# Pole of the exchange-correlation kernel in the asymmetric Hubbard dimer

**Problem.** Two electrons occupy a Hubbard dimer whose site energies differ. Derive the Hartree-exchange-correlation kernel $f_{\rm Hxc}(\omega)$ from the interacting and the Kohn-Sham response functions. Show that it has a pole, find the position and the residue, and determine when the residue vanishes. Evaluate the result for a model GaAs double dot at the (1,1) to (0,2) crossing.

## Premises and conventions

**P1. Model.** Each of two sites carries one orbital. With tunnel coupling $t_c>0$ and on-site repulsion $U\ge 0$,

$$\hat H=-t_c\sum_\sigma\left(c^\dagger_{1\sigma}c_{2\sigma}+c^\dagger_{2\sigma}c_{1\sigma}\right)+U\sum_{i=1,2}\hat n_{i\uparrow}\hat n_{i\downarrow}+v_1\hat n_1+v_2\hat n_2 .$$

The electron number is two, so a common shift of $v_1$ and $v_2$ adds a constant, and we set $v_1+v_2=0$.

**P2. Variables.** The density variable is $\hat x=\hat n_1-\hat n_2$ and the detuning is $\Delta=v_1-v_2$. The potential term is then $v\hat x$ with $v=\Delta/2$. All response functions and the kernel refer to the conjugate pair $x$ and $v$. We set $\hbar=1$, so frequencies are energies.

**P3. Response.** The system starts in its ground state. A perturbation $\delta v(t)\,\hat x$ is switched on adiabatically and treated to first order. The frequency $\omega$ therefore carries an infinitesimal positive imaginary part, which is not written. We abbreviate $z=\omega^2$.

**P4. Kohn-Sham system.** It has two electrons, the same $t_c$, no interaction, and a potential $v_s(t)$ chosen to reproduce $\langle\hat x\rangle(t)$. It also starts in its ground state. We define $v_{\rm Hxc}=v_s-v$ and $f_{\rm Hxc}(\omega)=\delta v_{\rm Hxc}(\omega)/\delta x(\omega)$.

## Step 1. The interacting states

Both $\hat H$ and $\hat x$ commute with the total spin. The three triplet states have one electron on each site and energy zero, and $\hat x$ does not connect them to singlets. The singlets are spanned by

$$|2,0\rangle=c^\dagger_{1\uparrow}c^\dagger_{1\downarrow}|{\rm vac}\rangle,\quad |1,1\rangle=\frac{c^\dagger_{1\uparrow}c^\dagger_{2\downarrow}-c^\dagger_{1\downarrow}c^\dagger_{2\uparrow}}{\sqrt2}|{\rm vac}\rangle,\quad |0,2\rangle=c^\dagger_{2\uparrow}c^\dagger_{2\downarrow}|{\rm vac}\rangle .$$

The hopping term turns either doubly occupied state into $-\tau|1,1\rangle$, where $\tau=\sqrt2\,t_c$. In this basis

$$H=\begin{pmatrix}U+\Delta&-\tau&0\\-\tau&0&-\tau\\0&-\tau&U-\Delta\end{pmatrix},\qquad x=\begin{pmatrix}2&0&0\\0&0&0\\0&0&-2\end{pmatrix}.\tag{1}$$

Expanding the determinant gives the characteristic polynomial

$$P(E)=\det(E-H)=E\left[(E-U)^2-\Delta^2\right]-4t_c^2\,(E-U).\tag{2}$$

Since $\tau\ne0$, the first component of an eigenvector fixes the other two through the first two rows of (1). The eigenvalues are therefore nondegenerate, $E_0<E_1<E_2$. We choose real normalised eigenvectors $|k\rangle$ and write $\omega_k=E_k-E_0$ and $z_k=\omega_k^2$.

The off-diagonal elements of $H$ are nonpositive and connect all three basis states. By the Perron-Frobenius theorem the ground state $|0\rangle=(\alpha,\beta,\gamma)$ can be taken with three positive components. Its eigenvalue equation reads

$$\alpha=\frac{\tau\beta}{U+\Delta-E_0},\qquad \gamma=\frac{\tau\beta}{U-\Delta-E_0},\qquad \tau(\alpha+\gamma)=-E_0\beta .\tag{3}$$

The last relation shows that $E_0<0$. This singlet thus lies below the triplets and is the ground state of the dimer.

Put $W=U-E_0=U+|E_0|>0$. The condition $P(E_0)=0$ becomes

$$|E_0|\,(W^2-\Delta^2)=2\tau^2W .\tag{4}$$

From (3), $\gamma-\alpha=2\tau\Delta\beta/(W^2-\Delta^2)$ and $2\alpha\gamma=2\tau^2\beta^2/(W^2-\Delta^2)$. Eliminating $W^2-\Delta^2$ with (4) gives

$$\gamma-\alpha=\frac{\Delta|E_0|\beta}{\tau W},\qquad \beta^2-2\alpha\gamma=\beta^2\left(1-\frac{|E_0|}{W}\right)=\frac{U\beta^2}{W}.\tag{5}$$

The ground-state density is $\bar x=\langle0|\hat x|0\rangle=2(\alpha^2-\gamma^2)$. Because $\beta>0$, it satisfies $|\bar x|<2$.

## Step 2. The interacting response function

Take $\delta v(t)=\delta v\,e^{-i\omega t}+{\rm c.c.}$ and write the state as $e^{-iE_0t}\left[|0\rangle+\sum_k a_k(t)|k\rangle\right]$. The first-order change $a_0$ is a pure phase and does not affect $\langle\hat x\rangle$. With $x_k=\langle k|\hat x|0\rangle$, the Schrödinger equation gives for $k=1,2$

$$i\dot a_k=\omega_ka_k+x_k\,\delta v(t),\qquad a_k=x_k\left[\frac{\delta v\,e^{-i\omega t}}{\omega-\omega_k}-\frac{\delta v^*\,e^{i\omega t}}{\omega+\omega_k}\right].$$

The density change is $\sum_{k=1,2}x_k(a_k+a_k^*)$. Its coefficient of $e^{-i\omega t}$ is $\chi(\omega)\,\delta v$, where each state contributes $x_k^2\left[(\omega-\omega_k)^{-1}-(\omega+\omega_k)^{-1}\right]$ to $\chi$. Combining the fractions,

$$\chi(\omega)=\frac{A_1}{z-z_1}+\frac{A_2}{z-z_2},\qquad A_k=2\omega_k\left|\langle0|\hat n_1-\hat n_2|k\rangle\right|^2\ge0 .\tag{6}$$

The total weight $A=A_1+A_2$ follows from the ground state. Matrix multiplication with (1) yields

$$x|0\rangle=2(\alpha,\,0,\,-\gamma),\qquad (H-E_0)\,x|0\rangle=[H,x]\,|0\rangle=2\tau(\beta,\;\gamma-\alpha,\;-\beta).\tag{7}$$

By completeness, the scalar product of these two vectors is $\sum_k\omega_kx_k^2=A/2$. Hence, with (3),

$$A=8\tau\beta(\alpha+\gamma)=8\beta^2|E_0|>0 .\tag{8}$$

## Step 3. The Kohn-Sham response function

Let $\Delta_s=2v_s$ be the static Kohn-Sham detuning. In terms of Pauli matrices in the site basis, the one-electron Hamiltonian is $\tfrac12\Delta_s\sigma_z-t_c\sigma_x$. Its levels are $\pm\omega_s/2$, with $\omega_s=\sqrt{\Delta_s^2+4t_c^2}$, and the lower orbital has $\langle\sigma_z\rangle=-\Delta_s/\omega_s$.

Both electrons occupy that orbital, so P4 requires $\bar x=-2\Delta_s/\omega_s$. For $|\bar x|<2$ this equation has the unique solution

$$\Delta_s=-\frac{2t_c\,\bar x}{\sqrt{4-\bar x^2}},\qquad \omega_s=\frac{4t_c}{\sqrt{4-\bar x^2}} .\tag{9}$$

The excited singlets are a single excitation at $\omega_s$ and a double excitation at $2\omega_s$. The one-body operator $\hat x$ cannot move two electrons at once, so the double excitation has zero weight.

Since $\sigma_z^2=1$, the squared matrix element of $\sigma_z$ between the two orbitals is $1-\Delta_s^2/\omega_s^2=4t_c^2/\omega_s^2$. The singly excited singlet is an equal superposition of the promotions of the two spins, which doubles this square. The argument of Step 2 then gives a single pole in $z$:

$$\chi_s(\omega)=\frac{A_s}{z-z_s},\qquad z_s=\omega_s^2,\qquad A_s=2\omega_s\,\frac{8t_c^2}{\omega_s^2}=4t_c\sqrt{4-\bar x^2}.\tag{10}$$

## Step 4. The Dyson equation and its inversion

By P4 both systems have the same density change:

$$\delta x=\chi\,\delta v=\chi_s\left(\delta v+f_{\rm Hxc}\,\delta x\right).$$

This holds for arbitrary $\delta v$, so

$$\chi=\chi_s+\chi_sf_{\rm Hxc}\,\chi,\qquad f_{\rm Hxc}=\frac1{\chi_s}-\frac1\chi .\tag{11}$$

By (10), $1/\chi_s$ is linear in $z$. A pole of the kernel at finite frequency must therefore come from a zero of $\chi$. Bringing (6) to a common denominator,

$$\chi=\frac{A\,(z-z_p)}{(z-z_1)(z-z_2)},\qquad z_p=\omega_p^2=\frac{A_1z_2+A_2z_1}{A}.\tag{12}$$

The distances of $z_p$ from the two poles are

$$z_p-z_1=\frac{A_1}{A}(z_2-z_1),\qquad z_p-z_2=-\frac{A_2}{A}(z_2-z_1).\tag{13}$$

To invert (12), expand the quadratic about $z_p$:

$$(z-z_1)(z-z_2)=(z-z_p)(z+z_p-z_1-z_2)+(z_p-z_1)(z_p-z_2).$$

Introduce the weighted mean

$$\bar z=z_1+z_2-z_p=\frac{A_1z_1+A_2z_2}{A}.$$

Dividing the expansion by $A(z-z_p)$ and using (13) in the last term gives

$$\frac1\chi=\frac{z-\bar z}{A}-\frac{A_1A_2\,(z_2-z_1)^2}{A^3\,(z-z_p)} .$$

Subtracting this from $1/\chi_s=(z-z_s)/A_s$ gives the kernel:

$$\boxed{\,f_{\rm Hxc}(\omega)=a+b\,\omega^2+\frac{R}{\omega^2-\omega_p^2}\,}\tag{14}$$

with

$$R=\frac{A_1A_2\,(\omega_2^2-\omega_1^2)^2}{(A_1+A_2)^3},\qquad \omega_p^2=\frac{A_1\omega_2^2+A_2\omega_1^2}{A_1+A_2},\tag{15}$$

$$a=\frac{\bar z}{A}-\frac{z_s}{A_s},\qquad b=\frac1{A_s}-\frac1A .\tag{16}$$

Here $R\ge0$ is the residue in the variable $\omega^2$. In the variable $\omega$ the residues are $\pm R/(2\omega_p)$ at $\pm\omega_p$. No expansion in $U$, $t_c$ or $\Delta$ was made, so (14) holds under P1 to P4 for every $t_c>0$, $U\ge0$ and real $\Delta$.

## Step 5. The residue in closed form

Let $D$ be the determinant whose columns are the vectors $|0\rangle$, $x|0\rangle$ and $(H-E_0)x|0\rangle$. An orthogonal change of basis leaves $D^2$ unchanged, so we may evaluate it in two bases and compare.

In the eigenbasis of $H$ the columns are $(1,0,0)$, $(\bar x,x_1,x_2)$ and $(0,\omega_1x_1,\omega_2x_2)$. Thus

$$D^2=x_1^2x_2^2\,(\omega_2-\omega_1)^2 .$$

With $A_k=2\omega_kx_k^2$, the numerator of $R$ in (15) becomes

$$A_1A_2(z_2-z_1)^2=4\omega_1\omega_2(\omega_1+\omega_2)^2D^2 .\tag{17}$$

In the basis of (1) the columns are $(\alpha,\beta,\gamma)$ and the two vectors (7). Expanding the determinant and inserting (5),

$$D=4\tau\begin{vmatrix}\alpha&\alpha&\beta\\\beta&0&\gamma-\alpha\\\gamma&-\gamma&-\beta\end{vmatrix}=-4\tau(\gamma-\alpha)(\beta^2-2\alpha\gamma)=-\frac{4U\Delta|E_0|\beta^3}{W^2}.$$

Insert this in (17) and divide by $A^3=(8\beta^2|E_0|)^3$ from (8). The factor $\beta^6$ cancels:

$$\boxed{\,R=\frac{\omega_1\omega_2\,(\omega_1+\omega_2)^2}{8\,|E_0|\,(U-E_0)^4}\;U^2\Delta^2\,}\tag{18}$$

The excitation energies can be eliminated as well. The trace of $H$ is $2U$, and $P'(E_0)=(E_0-E_1)(E_0-E_2)$, so

$$\omega_1+\omega_2=2U-3E_0,\qquad \omega_1\omega_2=3E_0^2-4UE_0+U^2-\Delta^2-4t_c^2 .\tag{19}$$

The fraction in (18) is finite and positive. **The residue therefore vanishes if and only if $\Delta=0$ or $U=0$.** In every other case both weights are positive, and (13) places the pole strictly between the two excitations: $\omega_1<\omega_p<\omega_2$.

## Step 6. The coefficient b and the special cases

**Sign of $b$.** From (8) and (10),

$$A_s^2-A^2=64t_c^2\left[1-(\alpha^2-\gamma^2)^2-2\beta^2(\alpha+\gamma)^2\right].$$

Replace the 1 by $(\alpha^2+\beta^2+\gamma^2)^2$. The bracket then reduces to $(\beta^2-2\alpha\gamma)^2$, and (5) gives

$$A_s^2-A^2=\left(\frac{8t_c\,U\beta^2}{W}\right)^2 .\tag{20}$$

For $U>0$ we thus have $A_s>A$ and $b<0$.

**Zero asymmetry.** At $\Delta=0$ the Hamiltonian commutes with the exchange of the sites, under which $\hat x$ is odd. The two even singlets have energies $\tfrac12\left(U\mp\sqrt{U^2+16t_c^2}\right)$. The odd singlet $(1,0,-1)/\sqrt2$ has energy $U$ and lies between them. States 0 and 2 are both even, so $A_2=0$. Then $z_p=z_2$, and the factor $z-z_p$ cancels in (12). The kernel is $a+b\omega^2$: it has no pole, but for $U>0$ it still depends on frequency.

**No interaction.** At $U=0$ the dimer is its own Kohn-Sham system. State 2 is the double excitation of Step 3, so again $A_2=0$. Now $\chi=\chi_s$, and $a$, $b$ and $R$ all vanish.

**The crossing.** The diagonal energies of $|1,1\rangle$ and $|0,2\rangle$ in (1) coincide at $\Delta=U$. There (4) becomes

$$4t_c^2=E_0^2\,\frac{2U+|E_0|}{U+|E_0|}.$$

Let $t_c\to0$ at fixed $U>0$. The fraction lies between 1 and 2, so $E_0\to0$ and $|E_0|/t_c\to\sqrt2$. By (19), $\omega_1+\omega_2\to2U$ and $\omega_1\omega_2/|E_0|\to4U$. Equation (18) then gives

$$R\to2U^3 .\tag{21}$$

At the crossing the residue stays finite in the limit of weak tunnelling.

## Step 7. What the pole does

By (11), $1/\chi=1/\chi_s-f_{\rm Hxc}$, so the excitation energies solve $z-z_s=A_sf_{\rm Hxc}$. From (16),

$$z-z_s-A_s(a+bz)=\frac{A_s}{A}(z-\bar z).$$

For $R>0$ the condition is therefore the quadratic equation

$$(z-\bar z)(z-z_p)=AR .\tag{22}$$

By (13) and the definition of $\bar z$, its left side equals $A_1A_2(z_2-z_1)^2/A^2=AR$ at both $z=z_1$ and $z=z_2$. The pole of the kernel thus turns one Kohn-Sham transition into the two interacting ones. If the pole term is deleted from (14), the condition is linear, and its single root is $z=\bar z$.

The adiabatic kernel is defined as the constant $f_{\rm Hxc}(0)$. It also gives a single root:

$$\omega_{\rm ad}^2=z_s+A_sf_{\rm Hxc}(0)=-\frac{A_s}{\chi(0)}=\frac{A_s}{A_1/z_1+A_2/z_2}.\tag{23}$$

The last denominator is at most $A/z_1$, and $A_s>A$ for $U>0$. Hence $\omega_{\rm ad}>\omega_1$ for every $U>0$.

Finally, for $R>0$ a drive at $\omega=\omega_p$ produces no first-order density change, because $\chi(\omega_p)=0$. Then $\delta v_s=\delta x/\chi_s=0$, and so $\delta v_{\rm Hxc}=-\delta v$. A finite $\delta v_{\rm Hxc}$ accompanies a vanishing $\delta x$, and their ratio, the kernel, diverges.

## Step 8. Numerical illustration: a GaAs double dot

Identify the sites with two dots, each described by one orbital as in P1. For the charging energy, model each dot as a conducting disc of assumed radius $r=$ 100 nm in a uniform dielectric, and take the dots to have no mutual capacitance. For the dielectric we adopt the static dielectric constant of GaAs, $\kappa=$ 12.87 (compiled value at 300 K, Rakita 2019).

The self-capacitance of such a disc is $C=8\kappa\varepsilon_0r$. Assigning the interaction energy $e^2n(n-1)/(2C)$ to a dot with $n$ electrons gives $U=e^2/C=$ 1.757 meV. The tunnel coupling is assumed to be $t_c=$ 0.1 meV, and the detuning is set to the crossing, $\Delta=U$. The results belong to this model.

The roots of (2) are $E_0=$ −0.1442 meV, $E_1=$ 0.1385 meV and $E_2=$ 3.521 meV. The normalised ground state from (3) has $\alpha=$ 0.0276, $\beta=$ 0.7136 and $\gamma=$ 0.7000. Its density is $\bar x=$ −0.9784, which by (9) requires $\Delta_s=$ 0.1122 meV.

The excited eigenvectors follow from (3) with $E_k$ in place of $E_0$. Equations (6), (9) and (10) then give:

| Transition | Energy (meV) | Weight (meV) |
|---|---|---|
| Interacting, $\omega_1$ and $A_1$ | 0.2827 | 0.5669 |
| Interacting, $\omega_2$ and $A_2$ | 3.665 | 0.02048 |
| Kohn-Sham, $\omega_s$ and $A_s$ | 0.2293 | 0.6977 |

The interacting weights add to $A=$ 0.5874 meV, in agreement with (8). Equations (15) and (16) give the parameters of the kernel:

| Parameter | Value |
|---|---|
| $a$ | 0.8530 meV |
| $b$ | −0.2692 meV$^{-1}$ |
| $\omega_p$ | 3.601 meV |
| $R$ | 10.21 meV$^3$ |

The closed form (18) gives the same residue, which is 0.940 times the weak-tunnelling limit (21). The pole lies 0.0641 meV below $\omega_2$.

The residue rises quadratically from zero at $\Delta=0$ and passes through a maximum before the crossing, as the plot of (18) against the detuning shows for $U=$ 1.757 meV and $t_c=$ 0.1, 0.15 and 0.2 meV. The maximum grows strongly as the tunnelling weakens, whereas at $\Delta=U$ all three curves lie close to the limit $2U^3$ of (21).

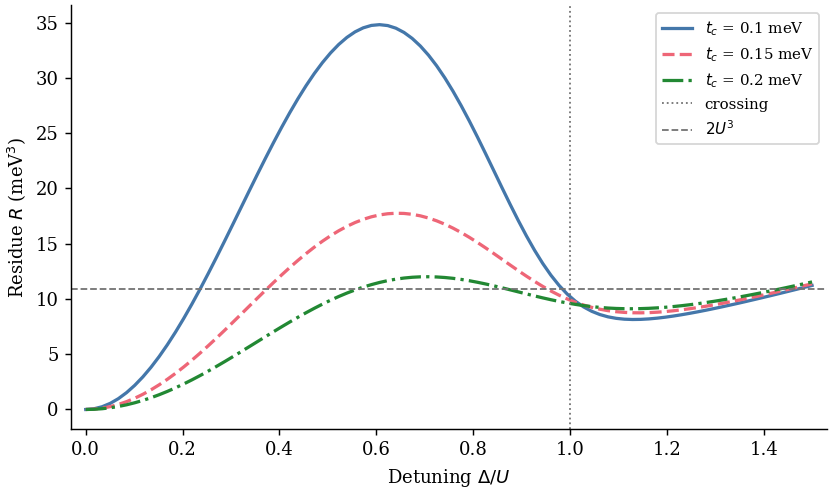

At zero frequency the pole term contributes −0.7875 meV, which leaves $f_{\rm Hxc}(0)=$ 0.0655 meV. With this adiabatic kernel, (23) gives one transition at 0.3136 meV, which is 10.9 percent above $\omega_1$. With the full kernel, (22) gives the two transitions at 0.2827 meV and 3.665 meV, which are $\omega_1$ and $\omega_2$.